Layer count of minimum cost per bit in a three-dimensional memory array

A taller stack of word-line layers puts more bits on a wafer, but each layer adds process cost and removes some good dies. Two linear-exponential assumptions turn this trade-off into a quadratic equation for the layer count. The derivation below gives its solution, the proof that it is a minimum, the response of the optimum to each input, and the rule for choosing a whole number of layers.

1. Premises and conventions

N is the number of word-line layers that store data. Select layers and dummy layers do not count in N; their cost and their yield loss belong to the fixed terms below. The following premises are used.

(a) Fixed footprint. The number of dies per wafer, the number of cells per layer on a die and the number of bits per cell do not depend on N. One data layer then contributes B bits per wafer, counted over all dies, and a wafer with N layers carries B N bits before any die is rejected.

(b) Linear wafer cost. A processed wafer costs

C(N) = C0 + c N.

C0 > 0 is the cost that does not depend on the layer count, and c > 0 is the added cost per layer. Both are in the same currency.

(c) Independent layer losses. Without any loss from the data layers, a fraction Y0 of the dies is good, with 0 < Y0 ≤ 1. Each data layer turns a fraction ℓ of the otherwise good dies into rejects, with 0 < ℓ < 1. The losses of different layers are statistically independent, and ℓ is the same for every layer.

(d) Whole-die rejection. A die with a failed layer is discarded, so its bits do not count as output.

By (c), a die survives all N layers with probability (1 − ℓ)^N. Define the loss coefficient per layer as

q = −ln(1 − ℓ).

Then q > 0 and (1 − ℓ)^N = exp(−qN), so the die yield is

Y(N) = Y0 exp(−qN).

The coefficient q differs from the fraction ℓ. The series −ln(1 − ℓ) = ℓ + ℓ²/2 + ℓ³/3 + … has positive terms, so q > ℓ.

2. Cost per good bit

The expected number of good bits on a wafer is B N Y(N). The cost per bit K is the wafer cost divided by this number:

K(N) = (C0 + cN) exp(qN) / (B Y0 N).

B and Y0 are constant factors. They set the level of K but do not affect the position of its minimum. That position depends on q and on the ratio c/C0, because C0 can be taken out of the bracket as another constant factor.

For now, N is treated as a continuous positive variable. Section 6 restores whole layers.

3. The condition for a minimum

K is positive and the logarithm is an increasing function, so K and ln K have their minimum at the same N. The logarithm separates the factors:

ln K = ln(C0 + cN) + qN − ln N − ln(B Y0).

Differentiate term by term:

d(ln K)/dN = c/(C0 + cN) + q − 1/N.

The first term is the relative rise of the wafer cost per added layer. The second is the relative rise of K caused by lost yield. The third is the relative gain from spreading the cost over more bits.

Combine the first and third terms over a common denominator:

c/(C0 + cN) − 1/N = [cN − (C0 + cN)] / [N(C0 + cN)] = −C0 / [N(C0 + cN)].

Hence

d(ln K)/dN = [qN(C0 + cN) − C0] / [N(C0 + cN)].

The denominator is positive for N > 0, so the numerator decides the sign. Call it

g(N) = qN(C0 + cN) − C0.

As N approaches zero, g approaches −C0, which is negative. Its derivative, qC0 + 2qcN, is positive, and g grows without bound. Therefore g crosses zero once, at a value N*. The cost per bit falls for N < N* and rises for N > N*. The stationary point is thus the global minimum over all N > 0.

The condition g(N*) = 0 can be written as

qN* = C0 / (C0 + cN*).

The left side is the accumulated loss exponent of the stack. The right side is the fixed share of the wafer cost. At the optimum, these two pure numbers are equal.

4. Solving for the layer count

Multiply out g(N) = 0:

qcN² + qC0N − C0 = 0.

The product of the two roots is −C0/(qc), which is negative. One root is therefore positive and the other negative, and the positive one is the layer count:

N* = [−qC0 + √(q²C0² + 4qcC0)] / (2qc).

Take q²C0² out of the square root. Since qC0 is positive,

√(q²C0² + 4qcC0) = qC0 √(1 + 4c/(qC0)).

The factor q then cancels between numerator and denominator:

N* = (C0/(2c)) [√(1 + 4c/(qC0)) − 1].

This is the layer count of minimum cost per bit.

A second form shows the scaling more directly. Define the dimensionless ratio

κ = c/(qC0).

Multiply and divide the bracket by √(1 + 4κ) + 1. The product of the difference and the sum is (1 + 4κ) − 1 = 4κ, so

N* = (C0/(2c)) · 4κ / [1 + √(1 + 4κ)] = (2/q) / [1 + √(1 + 4κ)].

The cost per bit at the minimum follows from C0 + cN* = C0/(qN*), which is the condition of section 3 rearranged:

K(N*) = C0 exp(qN*) / (B Y0 q N*²).

5. What the result says

Upper bounds. In qN*C0 + qcN*² = C0, both terms on the left are positive. Each is therefore smaller than C0, which gives two bounds:

N* < 1/q and N* < √(C0/(qc)).

The first bound comes from yield alone. It implies qN* < 1, so the layer-related yield factor exp(−qN*) at the optimum is greater than 1/e. At the continuous optimum N*, the data layers reject less than the fraction 1 − 1/e of the otherwise good dies.

Limits. When κ tends to zero at fixed q, the second form of the solution gives qN* → 1. Layers are then so cheap that yield loss sets the height. When κ tends to infinity, write

N* √(qc/C0) = √κ · qN* = 2√κ / [1 + √(1 + 4κ)].

The right side tends to 1, so N* approaches √(C0/(qc)). In this limit, layer cost and layer loss enter through their product.

The optimum lies furthest below the lower of its two upper bounds at κ = 1, where the bounds cross and qN* = 0.618. The figure shows the scaled layer count qN* against κ, together with the bounds 1/q and √(C0/(qc)), both also multiplied by q; in these variables one curve holds for all values of C0, c and q. Toward small κ the optimum approaches the yield bound, and toward large κ it approaches the bound that contains the layer cost.

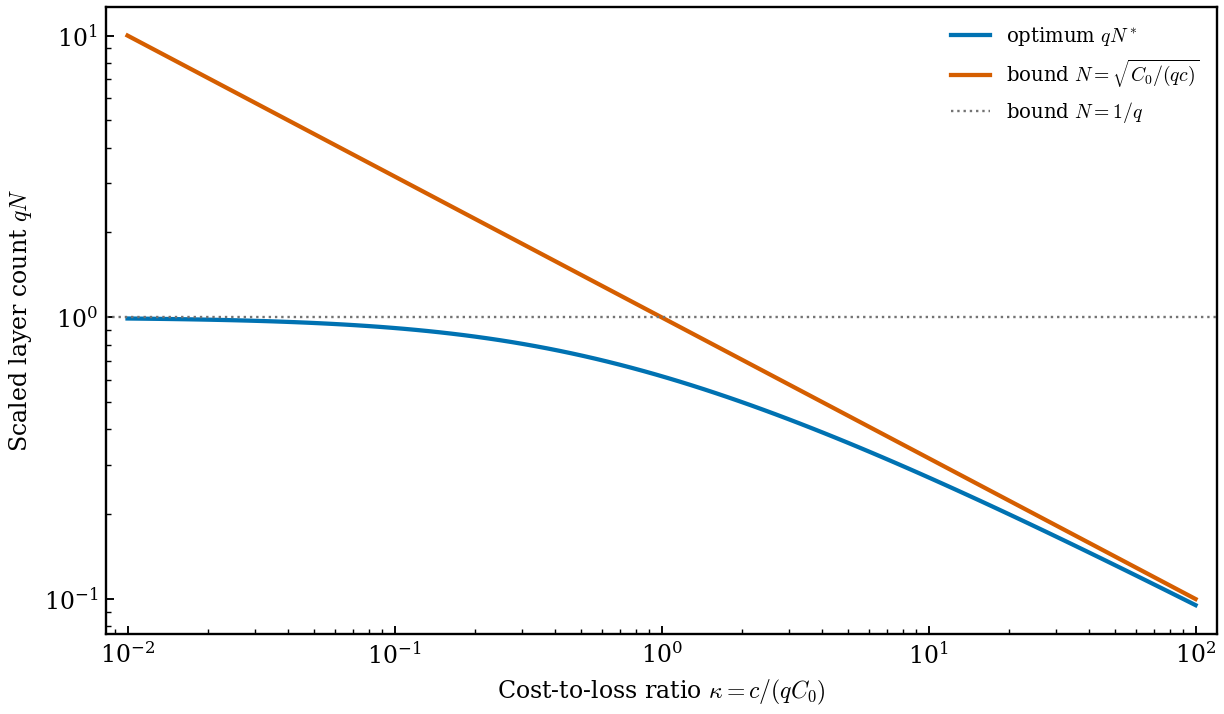

Response to the loss coefficient. Let x = qN*. The optimum condition gives C0/(C0 + cN*) = x, and hence cN*/(C0 + cN*) = 1 − x. Take the logarithm of the condition qN*(C0 + cN*) = C0:

ln q + ln N* + ln(C0 + cN*) = ln C0.

Differentiate with respect to ln q at fixed C0 and c, and let E = d(ln N*)/d(ln q):

1 + E + (1 − x)E = 0, so E = −1/(2 − x).

Because 0 < x < 1, E lies between −1 and −1/2. Integrating this slope over a change of ln 2 shows that halving q raises the optimum layer count by a factor between √2 and 2.

Response to the layer cost. Differentiate the same equation with respect to ln c at fixed C0 and q, and let E' = d(ln N*)/d(ln c). The term cN* now changes through both of its factors:

E' + (1 − x)(1 + E') = 0, so E' = −(1 − x)/(2 − x).

This lies between −1/2 and 0. Halving c therefore raises the optimum by a factor between 1 and √2. The two results rank the levers: a given relative reduction of q moves the optimum further than the same relative reduction of c, since 1/(2 − x) is larger than (1 − x)/(2 − x).

Curvature. The second derivative of ln K is

d²(ln K)/dN² = 1/N² − c²/(C0 + cN)².

At N = N*, the second term equals (1 − x)²/N*². Therefore

d²(ln K)/dN² = [1 − (1 − x)²]/N*² = x(2 − x)/N*².

This is positive, in agreement with the minimum found from the sign of g. For a small deviation δ from N*, Taylor's theorem gives the leading relative increase of the cost per bit as

(1/2) x(2 − x) (δ/N*)².

The increase is of second order because the first derivative vanishes at N*.

6. Choosing a whole number of layers

A stack has an integer number of layers. To find the best integer, compare K(N + 1) with K(N). Put the two costs over a common denominator:

K(N + 1) − K(N) = exp(qN) D(N) / [B Y0 N(N + 1)],

with

D(N) = N[C0 + c(N + 1)] exp(q) − (N + 1)(C0 + cN).

The factor in front of D(N) is positive, so D(N) decides whether another layer raises the cost per bit. Write exp(q) = 1 + s. Since exp(q) = 1/(1 − ℓ),

s = ℓ/(1 − ℓ).

The part of D(N) without s is

N[C0 + c(N + 1)] − (N + 1)(C0 + cN) = −C0,

because the terms NC0, cN² and cN cancel. What remains is

D(N) = sN[C0 + c(N + 1)] − C0.

This expression increases with N and is negative at N = 0. It has one positive zero, which solves

scN² + s(C0 + c)N − C0 = 0.

The positive root is

Nr = ((C0 + c)/(2c)) [√(1 + 4cC0/(s(C0 + c)²)) − 1].

For an integer N below Nr, the next layer lowers the cost per bit. For an integer N above Nr, the next layer raises it. The best integer is therefore Nr rounded up to the next whole number. If Nr is itself an integer, then D(Nr) = 0, and Nr and Nr + 1 layers give the same minimum cost.

7. Numerical illustration: a pilot line

A model pilot line loses 0.5 percent of the otherwise good dies per data layer. Its fixed wafer cost is assumed to be C0 = 2400 cost units, and its added cost per layer is assumed to be c = 8 cost units. The results below belong to this model line.

Step 1: loss coefficient. With ℓ = 0.5 percent,

q = −ln(1 − ℓ) = 0.0050125 per layer.

Step 2: dimensionless ratio.

κ = c/(qC0) = 0.6650.

Step 3: continuous optimum. The prefactor C0/(2c) is 150.0, and the square root √(1 + 4κ) is 1.9131. Thus

N* = 150.0 × (1.9131 − 1) = 136.97 layers.

Step 4: check of the balance. The loss exponent is qN* = 0.6866. The fixed share of the wafer cost is C0/(C0 + cN*) = 0.6866. The two agree, as the optimum condition requires.

Step 5: whole layers. With s = ℓ/(1 − ℓ) = 0.0050251, the integer rule gives Nr = 136.47. Rounding up gives a best stack of 137 layers, which is also the integer nearest to N*.

Step 6: comparison with two other stacks. The yield factor exp(−qN) gives the fraction of otherwise good dies that survive the data layers. The relative cost is K(N) divided by its value for the best integer stack, so B and Y0 cancel.

N = 96: yield factor 0.618, relative cost per bit 1.053
N = 137: yield factor 0.503, relative cost per bit 1.000
N = 192: yield factor 0.382, relative cost per bit 1.058

The shorter stack has the higher yield, but it spreads the fixed wafer cost over too few bits. The taller stack carries more bits per die, but it loses too many dies and adds layer cost. For this model line, the cost per good bit is least at 137 layers.